# Wall loss of InCl₃ in a hydride vapour epitaxy channel: what does each change do?

Indium trichloride consumed by parasitic growth on the walls of a channel does not reach the substrate. At 600 °C with slow wall kinetics, how does this loss respond to the flow speed, wall reactivity, diffusivity, gap, pressure and temperature? Stop at each prompt and commit to an answer before reading on.

## The model

Two equal, infinitely wide walls lie at $y=\pm b$. An isothermal ideal gas moves along $z$ in steady plug flow at speed $U$. The chloride is dilute, has concentration $c(y,z)$ and diffusivity $D$, enters at $z=0$ with uniform concentration $c_0$, and does not react in the gas. Each wall consumes it irreversibly with flux $kc$, while the gap stays fixed. Diffusion along $z$ is omitted as a premise. Then

$$U\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial y^2},\qquad \left.\frac{\partial c}{\partial y}\right|_{0}=0,\qquad -D\left.\frac{\partial c}{\partial y}\right|_{b}=kc_w,$$

where $c_w=c(b,z)$.

> **Predict.** If the concentration stayed uniform across the gap, how would it decay along the channel?

Let $\bar c$ be the mean across the gap. Per unit width, the flow carries $2Ub\bar c$, and the two walls remove $2kc_w$ per unit length. Hence

$$\frac{d\bar c}{dz}=-\frac{k}{Ub}\,c_w .$$

With $c_w=\bar c$, the decay is $\exp[-kz/(Ub)]$.

## The decay constant

Separation of variables gives the symmetric modes $\cos(q_ny/b)\exp[-q_n^2Dz/(Ub^2)]$. The wall condition requires

$$q_n\tan q_n=\mathrm{Da},\qquad \mathrm{Da}=\frac{kb}{D},$$

where Da is the Damköhler number. The $n$th root lies between $(n-1)\pi$ and $(n-\tfrac12)\pi$. Expanding the uniform inlet in these orthogonal cosines and averaging across the gap gives the surviving fraction

$$\frac{\bar c}{c_0}=\sum_{n=1}^\infty A_n e^{-q_n^2Dz/(Ub^2)},\qquad A_n=\frac{2\,\mathrm{Da}^2}{q_n^2\,(q_n^2+\mathrm{Da}^2+\mathrm{Da})}.$$

The weights are positive and sum to one, and $q_2>\pi$. All terms beyond the first therefore total less than $\exp[-\pi^2Dz/(Ub^2)]$. Far downstream, with $q=q_1$, the decay constant $\lambda$ and the fraction $f$ lost over a length $L$ are

$$\lambda=\frac{q^2D}{Ub^2},\qquad f=1-A_1e^{-\lambda L}.\tag{1}$$

> **Predict.** Which of $k$ and $D$ drops out of $\lambda$ for slow walls, and which for fast walls?

For $\mathrm{Da}\to0$, $\tan q\approx q$ gives $q^2\approx\mathrm{Da}$, so $\lambda\to k/(Ub)$ and $D$ drops out. For $\mathrm{Da}\to\infty$, $q\to\pi/2$, so $\lambda\to\pi^2D/(4Ub^2)$ and $k$ drops out. Between these limits, the first mode has $c_w/\bar c=q\cot q$, and the balance above gives

$$\lambda=\frac{k}{Ub}\,q\cot q .$$

## The reference channel

For InCl₃ at 873.15 K, take a model system with the assumed values $k$ = 0.1 cm/s, $D$ = 1 cm²/s, $b$ = 1 cm, $U$ = 10 cm/s and $L$ = 30 cm. All numerical results below belong to this model.

Here Da = 0.100 and $q$ = 0.3111. The decay length $1/\lambda$ is 103 cm, the first weight is $A_1$ = 0.9998, and the walls take 25.2 % of the chloride. Far downstream, where the first mode dominates, the wall concentration is 0.968 times the mean.

## One number governs the responses

Define the sensitivity $s=d\ln q^2/d\ln\mathrm{Da}$. Differentiating $q\tan q=\mathrm{Da}$ gives $d\,\mathrm{Da}/dq=\tan q+q\sec^2q$, so

$$s=\frac{2\sin2q}{2q+\sin2q}.$$

Because $\sin(2q)/(2q)$ falls from 1 to 0 as $q$ rises from 0 to $\pi/2$, $s$ falls steadily from 1 for slow walls to 0 for fast walls. For small Da, $s\approx1-\mathrm{Da}/3$. The reference channel has $s$ = 0.967.

Taking the logarithmic differential of $\lambda$ in (1) yields

$$d\ln\lambda=s\,d\ln k+(1-s)\,d\ln D-d\ln U-(2-s)\,d\ln b.\tag{2}$$

To estimate a finite change, hold $s$ at its reference value and integrate (2).

## Six changes

> **Predict 1.** The flow speed doubles, with $k$, $D$ and $b$ fixed.

The gas spends half as long in each length of channel. Da does not contain $U$, so $q$ is unchanged and $\lambda$ halves.

> **Predict 2.** The walls become twice as reactive, with everything else fixed.

The loss rises. Faster consumption also lowers $c_w/\bar c$, so $\lambda$ should rise by a little less than a factor of two. Equation (2) gives the factor $2^s$ = 1.955.

> **Predict 3.** A different carrier gas doubles $D$, with $k$, $U$ and $b$ fixed.

Faster diffusion replenishes the gas at the wall, so the loss rises. There is little depletion to remove, however: even infinite $D$, which makes $c_w=\bar c$, would raise $\lambda$ by just 3.4 %. The estimated factor is $2^{1-s}$ = 1.023.

> **Predict 4.** The gap doubles at fixed volume flow per unit width.

Now $U$ halves. The wall area per gas volume halves too, but the residence time doubles, so $k/(Ub)$ is unchanged. What remains is the longer diffusion path, which lowers the loss slightly. With $d\ln U=-d\ln b$, equation (2) gives $d\ln\lambda=-(1-s)\,d\ln b$, a factor $2^{s-1}$ = 0.978.

For the last two changes, assume that $D\propto T^{3/2}/p$ and that $k\propto\exp(-E/k_BT)$, independent of the pressure $p$. Here $k_B$ is Boltzmann's constant, and the assumed activation energy is $E$ = 1 eV. At fixed molar flow and gap, the ideal gas law gives $U\propto T/p$.

> **Predict 5.** The pressure halves at fixed temperature and molar flow.

Both $U$ and $D$ double. This combines changes 1 and 3, so the shorter residence time wins and $\lambda$ nearly halves. Equation (2) gives $d\ln\lambda=s\,d\ln p$, a factor $2^{-s}$ = 0.511.

> **Predict 6.** The temperature rises by 50 K at fixed pressure and molar flow.

Faster reaction and diffusion raise the loss, while thermal expansion speeds up the gas and lowers it. Equation (2) weighs the three effects:

$$\frac{d\ln\lambda}{d\ln T}=s\,\frac{E}{k_BT}+\frac32(1-s)-1 .$$

This slope is positive when $E>k_BT(3s-1)/(2s)$, a threshold of 0.074 eV here. The assumed $E$ exceeds it, and the slope is 11.9. The finite step multiplies $k$, $D$ and $U$ by $r_k$ = 2.054, $r_D$ = 1.087 and $r_U$ = 1.057. The estimated factor is $r_k^s\,r_D^{1-s}/r_U$ = 1.903.

## The calculation

> **Predict.** Will these estimates lie above or below the calculated factors?

Since $s$ falls as Da rises, $\ln q^2$ is a concave function of $\ln\mathrm{Da}$. Holding $s$ fixed follows the tangent, which lies above the curve. The estimate is therefore too high whether Da increases or decreases.

For the calculation, solve $q'\tan q'=\mathrm{Da}'$ afresh for each change, with primes marking the changed values, and use (1).

| Change | Da′ | Estimated $\lambda'/\lambda$ | Calculated $\lambda'/\lambda$ | Loss (%) |
|---|---|---|---|---|
| Reference | 0.100 | 1 | 1 | 25.2 |
| 1. Speed doubled | 0.100 | 1/2 | 1/2 | 13.5 |
| 2. Reactivity doubled | 0.200 | 1.955 | 1.936 | 43.0 |
| 3. Diffusivity doubled | 0.0500 | 1.023 | 1.017 | 25.6 |
| 4. Gap doubled at fixed flow | 0.200 | 0.978 | 0.968 | 24.6 |
| 5. Pressure halved | 0.0500 | 0.511 | 0.508 | 13.7 |
| 6. Temperature raised | 0.189 | 1.903 | 1.888 | 42.2 |

Every predicted sign holds, and the largest overestimate is 0.97 %. By the bound on the higher modes, they change $f$ by less than 3.7 × 10⁻⁷ in every row.

Doubling $k$ multiplies the loss by 1.71, less than it multiplies $\lambda$, because chloride removed upstream cannot be lost again downstream.

> **Predict.** Which responses would change if the walls were fast?

In that limit $s\to0$ and $\lambda=\pi^2D/(4Ub^2)$. Doubling $U$ still halves $\lambda$, but doubling $k$ or halving the pressure leaves it unchanged. Doubling $D$ doubles it, doubling the gap at fixed flow halves it, and heating raises it as $T^{1/2}$. Thus a wider gap at fixed flow strongly reduces the decay constant for fast walls, whereas the slow walls of the InCl₃ model call for faster flow, lower pressure or lower temperature.

The decay constant first rises in proportion to the wall reactivity and then levels off as diffusion takes control, as the plot of $q^2=\lambda Ub^2/D$ against Da shows for fixed $U$, $b$ and $D$. On these logarithmic axes the slope is $s$, which falls from 1 to 0 as the curve bends from the slow-wall line to the fast-wall limit $\pi^2/4$. The reference channel, at Da = 0.100 with $s$ = 0.967, lies well below Da = 2.47, where the two limits cross.

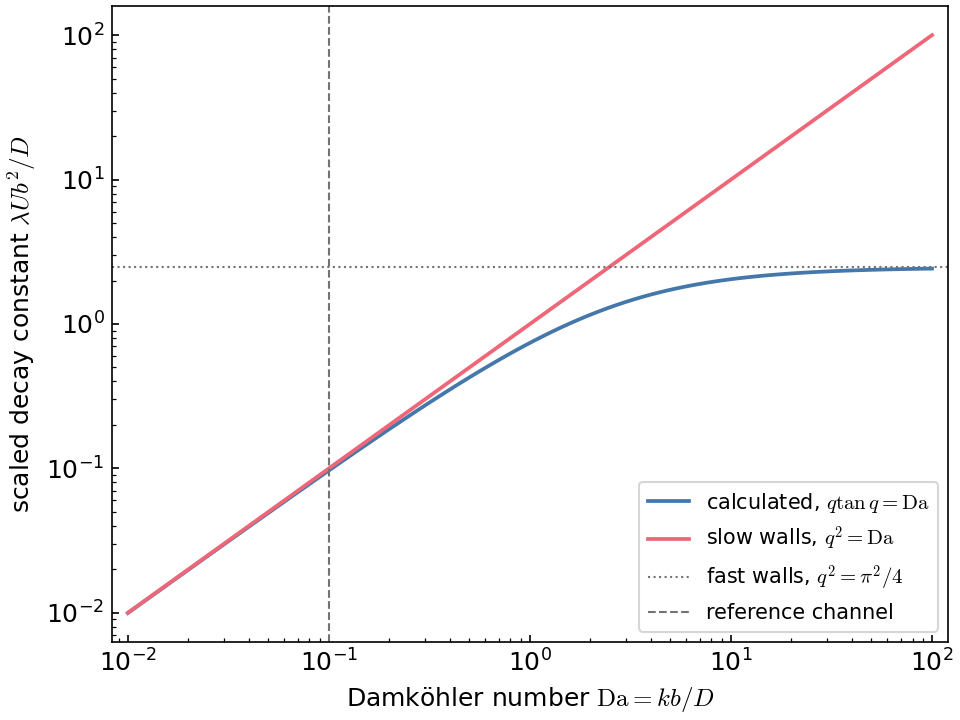

